# Plasmon dispersion in the random-phase approximation, to order $q^4$

The long-wavelength plasmon of a three-dimensional electron gas obeys

$$\omega^2=\omega_p^2+\frac35 v_F^2q^2+\left[\frac{\hbar^2}{4m^2}+\frac{12}{175}\frac{v_F^4}{\omega_p^2}\right]q^4+O(q^6).$$

Two derivations follow. The first looks for a density wave that sustains its own electric potential. The second treats electron–hole pairs as coupled oscillators and finds their highest normal mode. At each **Predict** prompt, write down an answer before reading on.

## Conventions and two averages

Units are SI and $e>0$ is the elementary charge. The electrons have number density $n$, mass $m$ and energies $E_k=\hbar^2k^2/2m$. They move over a rigid, uniform, neutralising background of relative permittivity one. The ground state without interaction is a filled, spin-unpolarised Fermi sphere of radius $k_F$, with $v_F=\hbar k_F/m$. The Coulomb interaction and the plasma frequency are

$$v_q=\frac{e^2}{\varepsilon_0q^2},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}=\frac{n\,v_q\,q^2}{m}.$$

Two frequencies appear throughout:

$$a=\frac{\hbar\,\mathbf k\cdot\mathbf q}{m},\qquad b=\frac{\hbar q^2}{2m}.$$

Raising the momentum of an electron from $\mathbf k$ to $\mathbf k+\mathbf q$ costs the energy $\hbar(a+b)$. At small $q$, $a$ is of order $q$ and $b$ is of order $q^2$.

Angle brackets $\langle\cdot\rangle$ mean an average over the filled sphere. Put $a=qv_Fs$, where $s$ is the component of $\mathbf k/k_F$ along $\mathbf q$. A slice of the sphere at $s$ has area $\pi k_F^2(1-s^2)$. Dividing by the volume $4\pi k_F^3/3$ gives the weight $\frac34(1-s^2)$ on $-1\le s\le1$.

**Predict:** which powers of $s$ average to zero, and what is $\langle s^2\rangle$?

The weight is even, so odd powers vanish. The even ones needed here are

$$\langle s^2\rangle=\frac34\left(\frac23-\frac25\right)=\frac15,\qquad \langle s^4\rangle=\frac34\left(\frac25-\frac27\right)=\frac3{35}.$$

Hence $\langle a^2\rangle=q^2v_F^2/5$ and $\langle a^4\rangle=3q^4v_F^4/35$.

## Route one: a self-sustained density wave

### Step 1. The response of independent electrons

Let each electron feel a small potential energy $U\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. Write the one-electron density matrix as $f+\delta\rho$, where $f$ is diagonal in $\mathbf k$, with $f_k=1$ inside the sphere and $f_k=0$ outside. To first order in $U$, the equation of motion is

$$i\hbar\,\partial_t\delta\rho=[H_0,\delta\rho]+[U,f].$$

Its matrix element between $\mathbf k+\mathbf q$ and $\mathbf k$ gives

$$\left(\hbar\omega-E_{\mathbf k+\mathbf q}+E_{\mathbf k}\right)\delta\rho_{\mathbf k+\mathbf q,\mathbf k}=U\,(f_{\mathbf k}-f_{\mathbf k+\mathbf q}).$$

Summing over $\mathbf k$ and the two spins, in a volume $V$, gives the density amplitude

$$\delta n=\frac{2U}{V}\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega-E_{\mathbf k+\mathbf q}+E_{\mathbf k}}.$$

### Step 2. Closing the loop

With no external potential, $U$ must come from the density wave itself. Poisson's equation gives $U=v_q\,\delta n$.

**Predict:** what happens to the unknown amplitude $U$?

It cancels, leaving a condition on $\omega$. In the part with $f_{\mathbf k+\mathbf q}$, replace $\mathbf k$ by $\mathbf k-\mathbf q$. Since $E_{\mathbf k}-E_{\mathbf k-\mathbf q}=\hbar(a-b)$, the condition is

$$1=\frac{2v_q}{\hbar V}\sum_{\mathbf k}f_{\mathbf k}\left[\frac1{\omega-a-b}-\frac1{\omega-a+b}\right].$$

The bracket equals $2b/[(\omega-a)^2-b^2]$. The prefactor follows from $2b/\hbar=q^2/m$ and $(2/V)\sum_{\mathbf k} f_{\mathbf k}=n$:

$$1=\omega_p^2\left\langle\frac1{(\omega-a)^2-b^2}\right\rangle. \tag{A}$$

For a mode above the pair continuum, $\omega>qv_F+b$, the denominators have no zero.

### Step 3. Expanding at small $q$

At fixed $\omega$,

$$\frac1{(\omega-a)^2-b^2}=\frac1{\omega^2}\left[1+\frac{2a}{\omega}+\frac{3a^2}{\omega^2}+\frac{4a^3}{\omega^3}+\frac{5a^4}{\omega^4}+\frac{b^2}{\omega^2}\right]+O(q^5).$$

The terms of order $q^5$ are odd in $a$ and vanish in the average. Multiplying (A) by $\omega^2$ therefore gives

$$\omega^2=\omega_p^2\left[1+\frac35\frac{q^2v_F^2}{\omega^2}+\frac37\frac{q^4v_F^4}{\omega^4}+\frac{b^2}{\omega^2}\right]+O(q^6). \tag{B}$$

### Step 4. Solving for the frequency

**Predict:** the fraction $3/7$ multiplies $q^4v_F^4$ in (B). Will it survive in the final result?

It will not, because the $q^2$ term still contains $\omega$. To the order required there,

$$\frac{\omega_p^2}{\omega^2}=1-\frac35\frac{q^2v_F^2}{\omega_p^2}+O(q^4).$$

Inserted into the second term of (B), this adds $-\frac9{25}q^4v_F^4/\omega_p^2$. In the two remaining terms $\omega$ may be replaced by $\omega_p$. The coefficients combine to

$$\frac37-\frac9{25}=\frac{75-63}{175}=\frac{12}{175}.$$

With $b^2=\hbar^2q^4/4m^2$, the stated dispersion follows.

## Route two: the highest mode of coupled oscillators

This route uses neither a response function nor a resonance condition. It builds a matrix whose eigenvalues are squared frequencies.

### Step 1. Pair operators

Let $S$ be the set of states, spin included, with $\mathbf k$ inside the sphere and $\mathbf k+\mathbf q$ outside. Each member defines two pair-annihilation operators,

$$b_{\mathbf k}=c^\dagger_{\mathbf k}c_{\mathbf k+\mathbf q},\qquad \bar b_{\mathbf k}=c^\dagger_{-\mathbf k}c_{-\mathbf k-\mathbf q}.$$

They carry opposite momenta and share the pair frequency $\Omega_{\mathbf k}=a+b>0$. The anticommutation rules give

$$[b_{\mathbf k},b^\dagger_{\mathbf k'}]=\delta_{\mathbf k\mathbf k'}\left(c^\dagger_{\mathbf k}c_{\mathbf k}-c^\dagger_{\mathbf k+\mathbf q}c_{\mathbf k+\mathbf q}\right).$$

Replace every commutator of pair operators by its expectation value in the filled sphere. The right-hand side becomes $\delta_{\mathbf k\mathbf k'}$, and the pairs behave as bosons.

Keep in the density operator the parts that create or remove a pair:

$$\rho=\sum_{\mathbf k\in S}X_{\mathbf k},\qquad X_{\mathbf k}=b_{\mathbf k}+\bar b^\dagger_{\mathbf k}.$$

The interaction terms at $\mathbf q$ and $-\mathbf q$ are equal. Up to a constant, the Hamiltonian of this pair of wave vectors is

$$H=\sum_{\mathbf k\in S}\hbar\Omega_{\mathbf k}\left(b^\dagger_{\mathbf k}b_{\mathbf k}+\bar b^\dagger_{\mathbf k}\bar b_{\mathbf k}\right)+\frac{v_q}{V}\rho^\dagger\rho.$$

### Step 2. Equations of motion

The boson rules give

$$[b_{\mathbf k},H]=\hbar\Omega_{\mathbf k}b_{\mathbf k}+\frac{v_q}{V}\rho,\qquad [\bar b^\dagger_{\mathbf k},H]=-\hbar\Omega_{\mathbf k}\bar b^\dagger_{\mathbf k}-\frac{v_q}{V}\rho.$$

**Predict:** does the interaction appear in the first time derivative of $X_{\mathbf k}$?

The two interaction terms cancel in the sum and add in the difference $P_{\mathbf k}=b_{\mathbf k}-\bar b^\dagger_{\mathbf k}$:

$$i\dot X_{\mathbf k}=\Omega_{\mathbf k}P_{\mathbf k},\qquad i\dot P_{\mathbf k}=\Omega_{\mathbf k}X_{\mathbf k}+\frac{2v_q}{\hbar V}\rho.$$

Eliminating $P_{\mathbf k}$ leaves coupled oscillators,

$$\ddot X_{\mathbf k}=-\Omega_{\mathbf k}^2X_{\mathbf k}-\frac{2v_q}{\hbar V}\Omega_{\mathbf k}\sum_{\mathbf k'\in S}X_{\mathbf k'}.$$

Set $X_{\mathbf k}=\sqrt{\Omega_{\mathbf k}}\,Y_{\mathbf k}$. The squared frequencies are then the eigenvalues of the symmetric matrix

$$M_{\mathbf k\mathbf k'}=\Omega_{\mathbf k}^2\,\delta_{\mathbf k\mathbf k'}+\frac{2v_q}{\hbar V}\sqrt{\Omega_{\mathbf k}\Omega_{\mathbf k'}}.$$

### Step 3. The strength of the coupling

The second part of $M$ acts along one direction in the space of pairs. Its strength needs $\sum_S\Omega_{\mathbf k}$.

The set $S$ leaves out those occupied states whose partner $\mathbf k+\mathbf q$ is also occupied. The map $\mathbf k\to-\mathbf k-\mathbf q$ carries this left-out set into itself and changes $a+b$ into $-(a+b)$. Odd powers of $a+b$ therefore sum to zero over it. For odd $j$ and $N=nV$ electrons,

$$\sum_{\mathbf k\in S}\Omega_{\mathbf k}^{\,j}=N\langle(a+b)^j\rangle.$$

For $j=1$ the sum is $Nb$. The coupling strength is

$$\frac{2v_q}{\hbar V}\,N\,\frac{\hbar q^2}{2m}=\frac{n v_q q^2}{m}=\omega_p^2.$$

With the unit vector $u_{\mathbf k}=\sqrt{\Omega_{\mathbf k}/(Nb)}$ and the diagonal matrix $D$ of pair frequencies,

$$M=D^2+\omega_p^2\,u\,u^{T}.$$

### Step 4. The highest eigenvalue

At small $q$ every pair frequency is at most $qv_F+b$, so $D^2$ is of order $q^2$. The leading mode is $u$, with eigenvalue $\omega_p^2$.

Write the eigenvector as $u+\eta$ with $\eta$ orthogonal to $u$, and let $\mathcal P=1-uu^T$. Projecting $M(u+\eta)=\omega^2(u+\eta)$ along $u$ and orthogonally to it gives

$$\omega^2=\omega_p^2+u^TD^2u+u^TD^2\eta,\qquad \omega^2\eta=\mathcal P D^2u+\mathcal P D^2\eta.$$

The second equation yields $\eta=\mathcal P D^2u/\omega_p^2+O(q^4)$. Substitution into the first produces

$$\omega^2=\omega_p^2+u^TD^2u+\frac{u^TD^4u-(u^TD^2u)^2}{\omega_p^2}+O(q^6).$$

**Predict:** what sign must the last fraction have?

Its numerator is the variance of $\Omega^2$ in the distribution $u_{\mathbf k}^2$, so it cannot be negative.

### Step 5. Mean and variance

The odd-power rule supplies both averages:

$$u^TD^2u=\frac{\langle(a+b)^3\rangle}{b}=3\langle a^2\rangle+b^2=\frac35q^2v_F^2+\frac{\hbar^2q^4}{4m^2},$$

$$u^TD^4u=\frac{\langle(a+b)^5\rangle}{b}=5\langle a^4\rangle+O(q^6)=\frac37q^4v_F^4+O(q^6).$$

To order $q^4$ the variance is $\left(\frac37-\frac9{25}\right)q^4v_F^4=\frac{12}{175}q^4v_F^4$. The same dispersion results. The term with $\hbar^2/4m^2$ comes from recoil in the mean, and the term with $12/175$ comes from the spread of pair frequencies.

## From the squared frequency to the energy

**Predict:** after taking the square root, does the $v_F^4$ term stay positive?

The square root contributes $-\frac18\left(\frac35\right)^2=-\frac9{200}$, while half of $\frac{12}{175}$ is $\frac6{175}$. Their sum is negative:

$$\omega=\omega_p+\frac3{10}\frac{v_F^2}{\omega_p}q^2+\left[\frac{\hbar^2}{8m^2\omega_p}-\frac3{280}\frac{v_F^4}{\omega_p^3}\right]q^4+O(q^6).$$

With $E_F=mv_F^2/2$, the part up to $q^2$ reads

$$\hbar\omega=\hbar\omega_p+\alpha\frac{\hbar^2q^2}{m}+O(q^4),\qquad \alpha=\frac{3E_F}{5\hbar\omega_p}.$$

Define $r_s$ by $\frac{4\pi}3(r_sa_0)^3=1/n$, with $a_0$ the Bohr radius. In units of the Hartree energy, $E_F=\frac12(9\pi/4)^{2/3}/r_s^2$ and $\hbar\omega_p=\sqrt3/r_s^{3/2}$. Therefore

$$\alpha=\frac{C}{\sqrt{r_s}},\qquad C=\frac{\sqrt3}{10}\left(\frac{9\pi}4\right)^{2/3},$$

and $C$ has the value 0.638.

## Numbers for a model wiring metal

Take a uniform electron gas with the free-electron mass and an assumed density parameter $r_s$ of 2. The formulas above give $\hbar\omega_p$ = 16.7 eV, $E_F$ = 12.5 eV and $\alpha$ = 0.451. These results belong to the model.

The table compares the expansion of $\omega$ cut after $q^2$, the $q^4$ formula for $\omega^2$, and the numerical root of the unexpanded condition (A). The last column is the upper edge of the pair continuum, $\hbar(qv_F+b)$. Energies are in eV.

| $q$ (Å⁻¹) | cut after $q^2$ | $q^4$ formula | root of (A) | pair edge |
|---|---|---|---|---|
| 0.5 | 17.523 | 17.544 | 17.547 | 7.861 |
| 1.0 | 20.101 | 20.390 | 20.627 | 17.628 |

**Predict:** which part of the $q^4$ coefficient is larger in this model, recoil or spread?

The recoil part is 1.61 times the spread part. This ratio does not depend on $q$, since both parts multiply $q^4$.

At both wave vectors the root lies above the pair edge, as the derivation of (A) requires. The $q^4$ formula lies below the root by 0.0035 eV at the smaller wave vector and by 0.24 eV at the larger one.

Step 4 of route one, solving for the frequency at small $q$, is illustrated by the plot of $\hbar\omega$ against $q$ at fixed $r_s$ = 2, which shows the $q^4$ formula for $\omega^2$, the expansion of $\omega$ cut after $q^2$ and the root of (A). The three curves merge at small $q$. Towards larger $q$ both approximations fall below the root, and the $q^4$ formula stays closer to it.

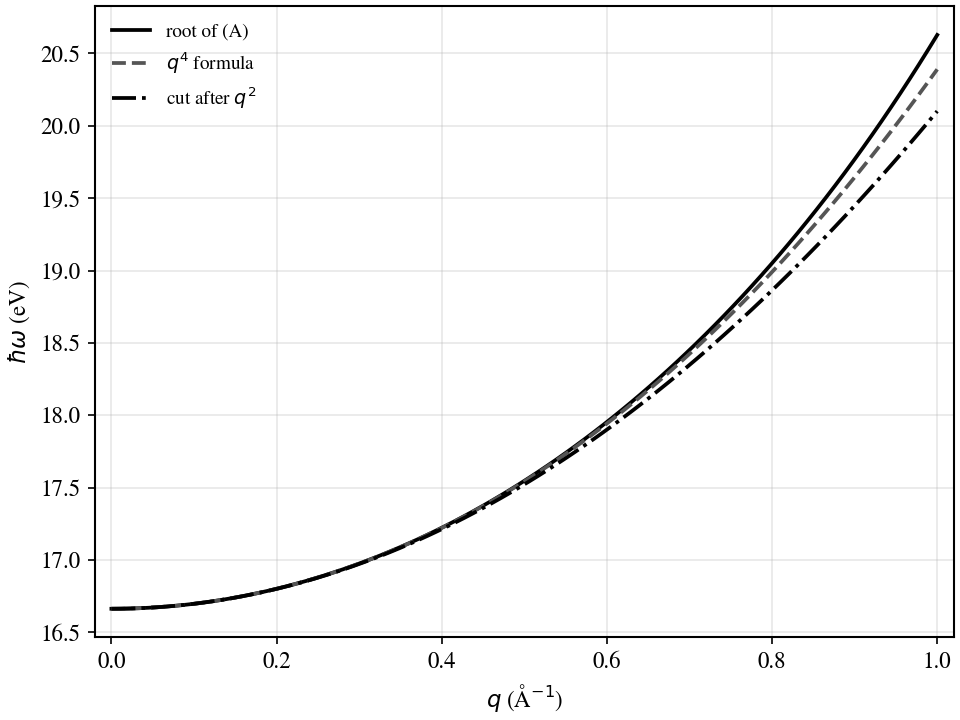

## What each route assumes

Both routes assume the parabolic band, the rigid background of relative permittivity one, and the filled, spin-unpolarised sphere at zero temperature. Both take $q$ small at fixed density.

**Route one** assumes that

- each electron responds to the average electrostatic potential, with no exchange or correlation potential;
- the response is linear in that potential;
- the mode lies above the pair continuum.

**Route two** assumes that

- commutators of pair operators may be replaced by their values in the filled sphere;
- the density operator may be restricted to creating and removing pairs;
- the wave vectors $\pm\mathbf q$ decouple from all others;
- $D^2$ is a small perturbation of $\omega_p^2uu^T$.

**Predict:** do these different assumptions lead to the same condition before any expansion in $q$?

For a mode above the pair continuum, the eigenvalue equation of $M$ gives $Y\propto(\omega^2-D^2)^{-1}u$. Projecting on $u$ yields

$$1=\omega_p^2\sum_{\mathbf k\in S}\frac{u_{\mathbf k}^2}{\omega^2-\Omega_{\mathbf k}^2}=\frac{2v_q}{\hbar V}\sum_{\mathbf k\in S}\frac{\Omega_{\mathbf k}}{\omega^2-\Omega_{\mathbf k}^2}.$$

The summand is odd in $\Omega_{\mathbf k}$, so the sum extends to the whole filled sphere. In route one, reversing $\mathbf k$ in the second fraction of the bracket turns that bracket into $2(a+b)/[\omega^2-(a+b)^2]$. With the two spins counted, the two conditions coincide. The electrostatic mean field and the boson rule for pairs thus define the same plasmon.